## Inferring the SiO₂ layer of a ZrO₂/SiO₂ capacitor

A stack is designed for 5 fF/µm². Two capacitors are measured: a ZrO₂ reference layer alone, and the stack, which contains an identical ZrO₂ layer in series with SiO₂. The small-signal capacitance per area is fitted to $C(V)=C(1+aV^2)$, where $V$ is the voltage across the capacitor. The data are made up for this exercise and rounded; the uncertainties are independent standard uncertainties, and 1 ppm = $10^{-6}$.

| Capacitor | Zero-bias density (fF/µm²) | Quadratic coefficient (ppm/V²) |
|---|---|---|
| ZrO₂ alone | $C_1$ = 11.9 ± 0.1 | $a_1$ = 1980 ± 40 |
| Stack | $C$ = 5.00 ± 0.05 | $a$ = 23 ± 5 |

**Problem.** Find $C_2$ and $a_2$ of the SiO₂ layer, with their uncertainties. Then find the layer proportions that give $a=0$ at the same density.

### Model

Let each layer obey $C_i(V_i)=C_i(1+a_iV_i^2)$, where $V_i$ is its own voltage. With no charge at the interface, both layers carry the same charge, so the reciprocal small-signal capacitances add. Define

$$r=\frac{C}{C_1}=\frac{C_2}{C_1+C_2},\qquad 1-r=\frac{C}{C_2}.$$

To leading order $V_1=rV$ and $V_2=(1-r)V$. Expanding the reciprocals to order $V^2$ gives

$$\frac{1-aV^2}{C}=\frac{1-a_1r^2V^2}{C_1}+\frac{1-a_2(1-r)^2V^2}{C_2}.$$

The $V^2$ terms, multiplied by $C$, yield

$$a=a_1r^3+a_2(1-r)^3=\frac{a_1C_2^3+a_2C_1^3}{(C_1+C_2)^3}.$$

Hence, for nonzero $a_2$, the coefficient vanishes when $a_1/a_2=-(C_1/C_2)^3$.

### Inversion

$$C_2=\frac{CC_1}{C_1-C},\qquad a_2=\frac{a-a_1r^3}{(1-r)^3}.$$

The data give $r$ = 0.4202, $C_2$ = 8.62 fF/µm² and $a_2$ = −635 ppm/V². The SiO₂ coefficient is negative and opposes that of ZrO₂.

### Error propagation

Write $u(x)$ for the standard uncertainty of $x$. To first order in the errors,

$$u(C_2)^2=\left(\frac{C_2}{C}\right)^4u(C)^2+\left(\frac{C_2}{C_1}\right)^4u(C_1)^2,$$

$$u(r)^2=r^2\left[\frac{u(C)^2}{C^2}+\frac{u(C_1)^2}{C_1^2}\right].$$

Since $a_2$ depends on the densities through $r$ alone,

$$u(a_2)^2=\frac{u(a)^2+r^6u(a_1)^2}{(1-r)^6}+\left[\frac{3(a-a_1r^2)}{(1-r)^4}\right]^2u(r)^2.$$

| Source | Contribution to $u(a_2)$ (ppm/V²) |
|---|---|
| $a$ | 26 |
| $a_1$ | 15 |
| $r$ | 48 |

Adding in quadrature:

- $C_2$ = 8.62 ± 0.16 fF/µm²
- $a_2$ = −635 ± 56 ppm/V²

The density ratio contributes most, so better density measurements are the first way to tighten $a_2$.

### Reaching cancellation

Assume that each permittivity depends on the local field alone. Then $C_i\propto1/t_i$ and $a_i\propto1/t_i^2$ for thickness $t_i$. Changing $r$ to $x$ at fixed $C$ changes the layer coefficients to $a_1(r/x)^2$ and $a_2[(1-r)/(1-x)]^2$, so

$$a(x)=a_1r^2x+a_2(1-r)^2(1-x).$$

Its zero is

$$x_0=\frac{-a_2(1-r)^2}{a_1r^2-a_2(1-r)^2}.$$

The central estimates give $x_0$ = 0.379. Multiply the ZrO₂ thickness by $x_0/r$ = 0.903 and the SiO₂ thickness by $(1-x_0)/(1-r)$ = 1.07. The density stays at 5 fF/µm², and the estimated quadratic coefficient becomes zero.

The positive ZrO₂ term and the negative SiO₂ term cancel at $x_0$ = 0.379, a little below the measured ratio $r$ = 0.420, and the stack coefficient rises linearly through zero there. The curves show $a(x)$ and its two terms at a fixed stack density of 5.00 fF/µm², with $a_1$, $a_2$ and $r$ held at their central estimates.

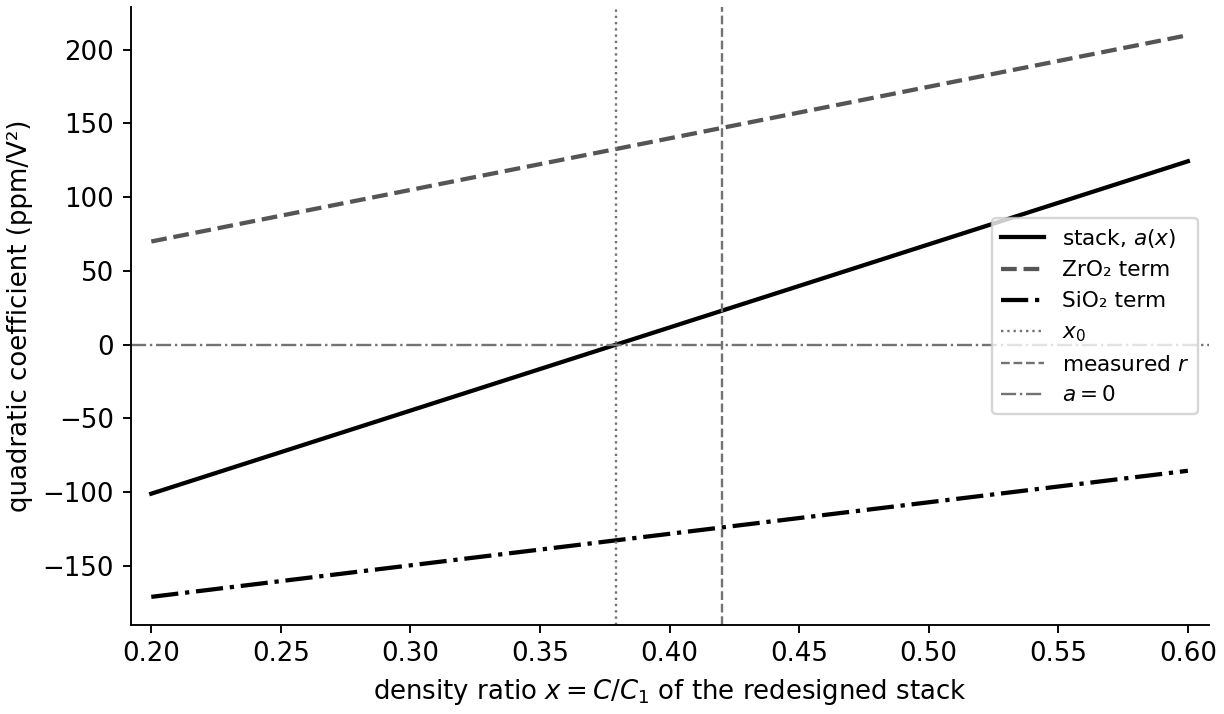

